# Crossover temperature between lattice and grain-boundary electromigration

## 1. Premises and conventions

A straight metal line carries a steady electric current along $x$. Its atoms can drift through the grains (path L, the lattice) or along the grain boundaries (path gb). The quantity sought is the temperature $T^*$ at which both paths carry the same number of atoms per unit time through the cross-section. The derivation uses the following premises.

1. **Uniform line.** Temperature, mechanical stress, composition and the vacancy fraction of each path do not vary along $x$. The electric force is then the only cause of a net atomic current.
2. **Geometry.** The cross-section consists of identical repeats side by side. Each repeat has the film thickness $h$ and contains one grain of width $d$ and one boundary slab of width $\delta$. The slab faces are parallel to $x$ and to the thickness direction. The width $d$ excludes the slab, so a repeat has the total width $d+\delta$. Surfaces and interfaces carry no atoms.
3. **Density.** Grain and slab contain the same number $n$ of atoms per unit volume.
4. **Jumps.** In both paths an atom moves by jumping into a neighbouring vacancy. Vacancies are dilute and in thermal equilibrium, and the occupations of neighbouring sites are statistically independent. All sites within one path are equivalent.
5. **Thermal parameters.** The enthalpies and entropies of vacancy formation and migration, and the attempt frequencies, do not depend on temperature.
6. **Driving force.** The force on an atom is $F=Ze\mathcal E$, where $e>0$ is the elementary charge, $\mathcal E$ is the field component along $x$, and $Z$ is the effective charge number. $Z$ includes the electron wind and carries a sign: a negative $Z$ means drift against the field. Both paths have the same nonzero $Z$.
7. **Weak force.** The work done by the force during half a jump is small compared with $kT$, where $k$ is the Boltzmann constant. Terms up to first order in the force are kept.

The index $i$ stands for L or gb. The activation energies satisfy $Q_L>Q_{gb}$, and their difference is written

$$\Delta Q=Q_L-Q_{gb}>0 .$$

## 2. Drift velocity from biased jumps

Let $a_i$ be the length of a jump projected on $x$. Jumps with zero projection do not move an atom along the line and drop out. Let $c_i$ be the vacancy fraction in path $i$. Let $w_i$ be the rate, without a force, at which an atom would jump forward if its forward neighbour sites were vacant, summed over these sites. By symmetry the backward rate is the same.

Since each neighbour site is vacant with probability $c_i$, the mean forward rate per atom without a force is $c_iw_i$. A force $F$ does the work $Fa_i/2$ on the atom between its starting site and the saddle point, which lies halfway. This work lowers the barrier for a forward jump and raises the barrier for a backward jump by the same amount. The two rates become

$$g_i^{\pm}=c_iw_i\exp\!\left(\pm\frac{Fa_i}{2kT}\right).$$

The drift velocity is the jump length times the difference of the rates:

$$v_i=a_i\left(g_i^+-g_i^-\right)=2a_ic_iw_i\sinh u_i,\qquad u_i=\frac{Fa_i}{2kT}.$$

The expansion $\sinh u_i=u_i+u_i^3/6+\dots$ shows that the first correction to the linear term has the relative size $u_i^2/6$. By premise 7 the linear term is kept, and

$$v_i=\frac{a_i^2c_iw_i}{kT}\,F=\frac{D_i}{kT}\,F,\qquad D_i=a_i^2c_iw_i .$$

The coefficient $D_i$ is a diffusivity. To see this, consider a walk without a force in which all jumps are independent. In a time $t$ the numbers of forward and backward jumps are independent Poisson variables, each with variance $c_iw_it$. The displacement is $a_i$ times their difference, so its variance is $2a_i^2c_iw_it=2D_it$. This is the relation that defines a diffusivity in one dimension.

Successive jumps of a tagged atom can be correlated. Its tracer diffusivity is then $f_iD_i$, where $f_i$ is the correlation factor. If tracer data with a constant $f_i$ are inserted in the formulas below, their prefactors must first be divided by $f_i$.

## 3. Temperature dependence of the two diffusivities

Let $H_i^f$ and $S_i^f$ be the enthalpy and entropy of vacancy formation in path $i$, and $H_i^m$ and $S_i^m$ those of migration. For dilute vacancies in equilibrium,

$$c_i=\exp\!\left(\frac{S_i^f}{k}\right)\exp\!\left(-\frac{H_i^f}{kT}\right).$$

Transition-state theory gives the jump rate

$$w_i=\nu_i\exp\!\left(\frac{S_i^m}{k}\right)\exp\!\left(-\frac{H_i^m}{kT}\right),$$

where $\nu_i$ is the attempt frequency multiplied by the number of forward neighbour sites. Inserting both factors in $D_i=a_i^2c_iw_i$ gives the Arrhenius law

$$D_i=D_{0,i}\exp\!\left(-\frac{Q_i}{kT}\right),$$

with

$$D_{0,i}=a_i^2\nu_i\exp\!\left(\frac{S_i^f+S_i^m}{k}\right),\qquad Q_i=H_i^f+H_i^m .$$

Premise 5 makes $D_{0,i}$ and $Q_i$ independent of temperature, with $a_i$ taken as constant.

## 4. The same field acts in both paths

In a steady state the electric field has zero curl. Its component parallel to a plane interface is therefore continuous across that interface. The slab faces are parallel to $x$, so $\mathcal E$ has the same value on both sides of each face. In the uniform line it is the same throughout the grain and the slab.

This holds even if grain and slab have different resistivities. If $\rho_i$ is the resistivity and $j_i$ the electric current density in path $i$, Ohm's law gives

$$\rho_Lj_L=\rho_{gb}j_{gb}=\mathcal E .$$

The electric current densities may differ, while their products with the resistivities agree. With equal effective charges, the atoms in both paths feel the same force $F=Ze\mathcal E$.

## 5. Atomic currents through one repeat

The number of atoms that cross an area per unit time is the density times the drift velocity times the area. The grain has the area $hd$ and the slab has the area $h\delta$. Therefore

$$I_L=n\,hd\,\frac{D_L}{kT}\,Ze\mathcal E,\qquad
I_{gb}=n\,h\delta\,\frac{D_{gb}}{kT}\,Ze\mathcal E .$$

Both currents have the sign of $Z\mathcal E$. Dividing them by the area $h(d+\delta)$ of the whole repeat gives the contributions of the two paths to the mean atomic flux. The word *flux* in the crossover condition refers to these contributions. The local flux densities are a different pair of quantities, with the ratio $D_{gb}/D_L$, which lacks the area factor.

In the ratio of the two currents, the common factors $n$, $h$, $Z$, $e$, $\mathcal E$ and $1/kT$ cancel:

$$R(T,d)=\frac{I_{gb}}{I_L}=\frac{\delta D_{gb}}{d\,D_L}
=\frac{\delta D_{0,gb}}{d\,D_{0,L}}\exp\!\left(\frac{\Delta Q}{kT}\right).$$

It is convenient to collect the material parameters of the prefactor in one length,

$$d_0=\frac{\delta D_{0,gb}}{D_{0,L}},\qquad
R(T,d)=\frac{d_0}{d}\exp\!\left(\frac{\Delta Q}{kT}\right).$$

No expansion in $\delta/d$ has been made. The area ratio is exactly $\delta/d$ because $d$ was defined as the width of the grain without its slab.

## 6. The crossover temperature

The currents are equal when $R=1$, which means

$$\exp\!\left(\frac{\Delta Q}{kT^*}\right)=\frac{d}{d_0}.$$

Taking the logarithm and solving for the temperature gives

$$\boxed{T^*=\frac{Q_L-Q_{gb}}{k\ln\!\left(\dfrac{D_{0,L}\,d}{\delta\,D_{0,gb}}\right)}}$$

**Existence.** Since $\Delta Q>0$, a positive and finite $T^*$ requires a positive logarithm, that is $d>d_0$. The limits of the ratio show the same condition. As $T\to0$, $R$ grows without bound. As $T\to\infty$, $R$ tends to $d_0/d$. If $d>d_0$, this upper-temperature limit is below 1 and $R$ must pass through 1. If $d\le d_0$, $R$ exceeds 1 at every finite temperature and there is no crossover.

**Uniqueness and order.** The derivative

$$\frac{\partial R}{\partial T}=-\frac{\Delta Q}{kT^2}\,R<0$$

shows that $R$ falls steadily with temperature. There is thus one crossover, with boundaries carrying more atoms below $T^*$ and the lattice carrying more above it. Eliminating $d/d_0$ with the crossover condition puts this in a compact form:

$$R(T,d)=\exp\!\left[\frac{\Delta Q}{k}\left(\frac1T-\frac1{T^*}\right)\right].$$

**Dependence on grain width.** With $\delta$, the prefactors and the activation energies fixed, differentiation gives

$$\frac{dT^*}{d\ln d}=-\frac{\Delta Q}{k\,[\ln(d/d_0)]^2}=-\frac{k\,T^{*2}}{\Delta Q}<0 .$$

Wider grains lower the crossover temperature. They reduce the share of the cross-section that belongs to boundaries, so the lattice path catches up at a lower temperature.

## 7. A scaling rule and two extensions

Multiplying the grain width by a positive number $r$ divides the current ratio by $r$:

$$R(T,rd)=\frac{R(T,d)}{r}.$$

Hence $R(T,d)=r$ holds precisely when $R(T,rd)=1$. The temperature at which boundaries carry $r$ times the lattice current in grains of width $d$ is therefore $T^*(rd)$, provided that $rd>d_0$. One function, $T^*(d)$, thus gives the temperature for any chosen ratio.

**Unequal effective charges.** Let the charge numbers be $Z_L$ and $Z_{gb}$, with the same sign, and let $\zeta=Z_{gb}/Z_L$. The force ratio multiplies the current ratio by $\zeta$. Equality then requires $R(T,d)=1/\zeta$, and the scaling rule gives

$$T^*_\zeta=T^*(d/\zeta)=\frac{\Delta Q}{k\ln\!\left(\dfrac{d}{\zeta d_0}\right)},\qquad d>\zeta d_0 .$$

A larger effective charge in the boundary raises the crossover temperature.

**Square columns.** Suppose the cross-section consists of square grains of side $d$, separated by slabs of width $\delta$ in both transverse directions. One repeat has the area $(d+\delta)^2$, and its boundary part is $(d+\delta)^2-d^2$. The ratio of boundary area to grain area is

$$\frac{(d+\delta)^2-d^2}{d^2}=\frac{\delta}{d}\left(2+\frac{\delta}{d}\right).$$

All slab faces are still parallel to $x$, so the field argument of Section 4 holds. Compared with the parallel slabs, the current ratio has the extra factor $2+\delta/d$. This factor acts like $\zeta$ above, and

$$T^*_{\rm sq}=T^*\!\left(\frac{d}{2+\delta/d}\right),\qquad \frac{d}{2+\delta/d}>d_0 .$$

## 8. The crossover in an Arrhenius plot

The total atomic current also identifies $T^*$. Remove the common factors, including $1/kT$, by defining

$$K=\frac{kT\,(I_L+I_{gb})}{n\,h\,Ze\mathcal E}=d\,D_L+\delta\,D_{gb}.$$

With $\beta=1/(kT)$, the apparent activation energy is the negative slope of $\ln K$ plotted against $\beta$. Each diffusivity obeys $dD_i/d\beta=-Q_iD_i$, so

$$Q_{app}=-\frac{d\ln K}{d\beta}
=\frac{d\,D_LQ_L+\delta D_{gb}Q_{gb}}{d\,D_L+\delta D_{gb}} .$$

Dividing numerator and denominator by $d\,D_L$ gives

$$Q_{app}=\frac{Q_L+RQ_{gb}}{1+R}=Q_{gb}+\frac{\Delta Q}{1+R}.$$

The apparent energy is a mean of the two activation energies, weighted by the currents. At $T^*$ the weights are equal, and

$$Q_{app}(T^*)=\frac{Q_L+Q_{gb}}2 .$$

The curvature of the plot follows from $dR/d\beta=\Delta Q\,R$:

$$\frac{d^2\ln K}{d\beta^2}=-\frac{dQ_{app}}{d\beta}
=(\Delta Q)^2\frac{R}{(1+R)^2}.$$

Because $(1+R)^2-4R=(1-R)^2\ge0$, the fraction is at most $1/4$, and it reaches this value at $R=1$ alone. The crossover temperature is therefore the point of greatest curvature in the plot of $\ln K$ against $1/(kT)$.

## 9. Numerical illustration

Consider a model of a silver interconnect with parallel boundary slabs and a grain width of 2000 nm. The diffusion parameters are assumed, so the results belong to the model and are not measured properties of silver.

| Assumed parameter | Value |
|---|---|
| $Q_L$ | 1.9 eV |
| $Q_{gb}$ | 1.0 eV |
| $D_{0,L}$ | 0.5 cm²/s |
| $D_{0,gb}$ | 0.1 cm²/s |
| $\delta$ | 0.5 nm |

**Crossover.** The difference of the activation energies is $\Delta Q=$ 0.900 eV. The characteristic length is $d_0=$ 0.100 nm, which is smaller than $d$, so a crossover exists. The logarithm is $\ln(d/d_0)=$ 9.90, and the boxed formula gives

$T^*=$ 1050 K.

At this temperature the diffusivity ratio $D_{gb}/D_L$ is 4000. It equals $d/\delta$: the faster motion in the boundary makes up for its smaller area. The apparent activation energy is 1.45 eV.

Which path carries the larger atomic current on either side of $T^*$? The plot shows $d\,D_L$, $\delta D_{gb}$ and their sum $K$ against $\beta=1/(kT)$, with the grain width fixed at 2000 nm and the diffusion parameters and $\delta$ taken from the table above. The lattice part is larger to the left of the crossing, where the line is hotter, and the boundary part is larger to the right, while $K$ bends from the steeper line towards the shallower one.

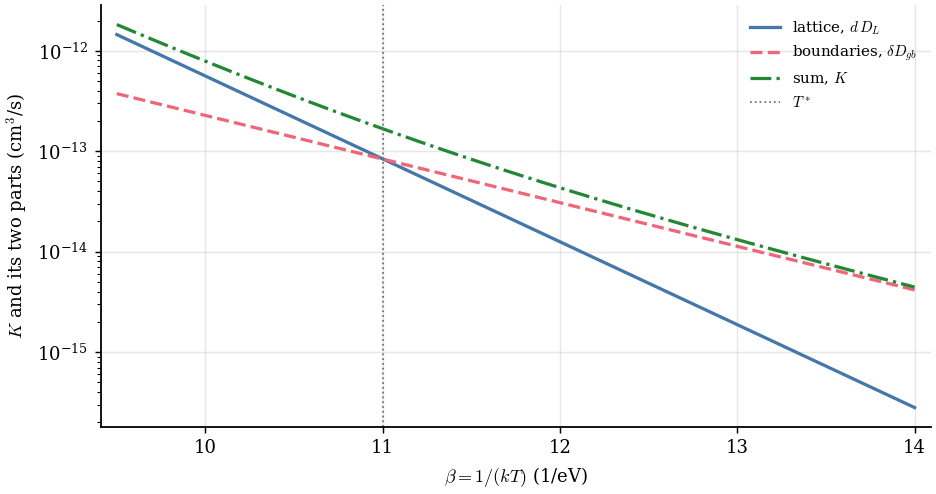

**Operation at a lower temperature.** At 400 K, which is below $T^*$, the current ratio is $R=$ 1.09 × 10⁷. The boundaries carry the larger atomic current. The apparent activation energy exceeds $Q_{gb}$ by $\Delta Q/(1+R)=$ 8.24 × 10⁻⁸ eV.

**Weak-force condition.** Assume a field of 200 V/m, an effective charge number of magnitude 10, and a projected jump length of 0.2 nm in both paths. At 400 K the magnitude of $u_i$ is then 5.80 × 10⁻⁶. The leading relative correction $u_i^2/6$ to the linear drift law is 5.61 × 10⁻¹², so premise 7 is met in the model.

**Grain width.** The next table changes the grain width and keeps all other parameters.

| $d$ (nm) | $T^*$ (K) | $R$ at 400 K |
|---|---|---|
| 1000 | 1130 | 2.19 × 10⁷ |
| 2000 | 1050 | 1.09 × 10⁷ |
| 4000 | 986 | 5.46 × 10⁶ |

Each doubling of the width halves the current ratio at fixed temperature and lowers $T^*$. By the scaling rule, the last crossover temperature in the table is also the temperature at which boundaries carry twice the lattice current in the line with 2000 nm grains. The first one is the temperature at which they carry half of it.

For square columns of side 2000 nm, the larger boundary area raises the crossover temperature of the model to 1130 K.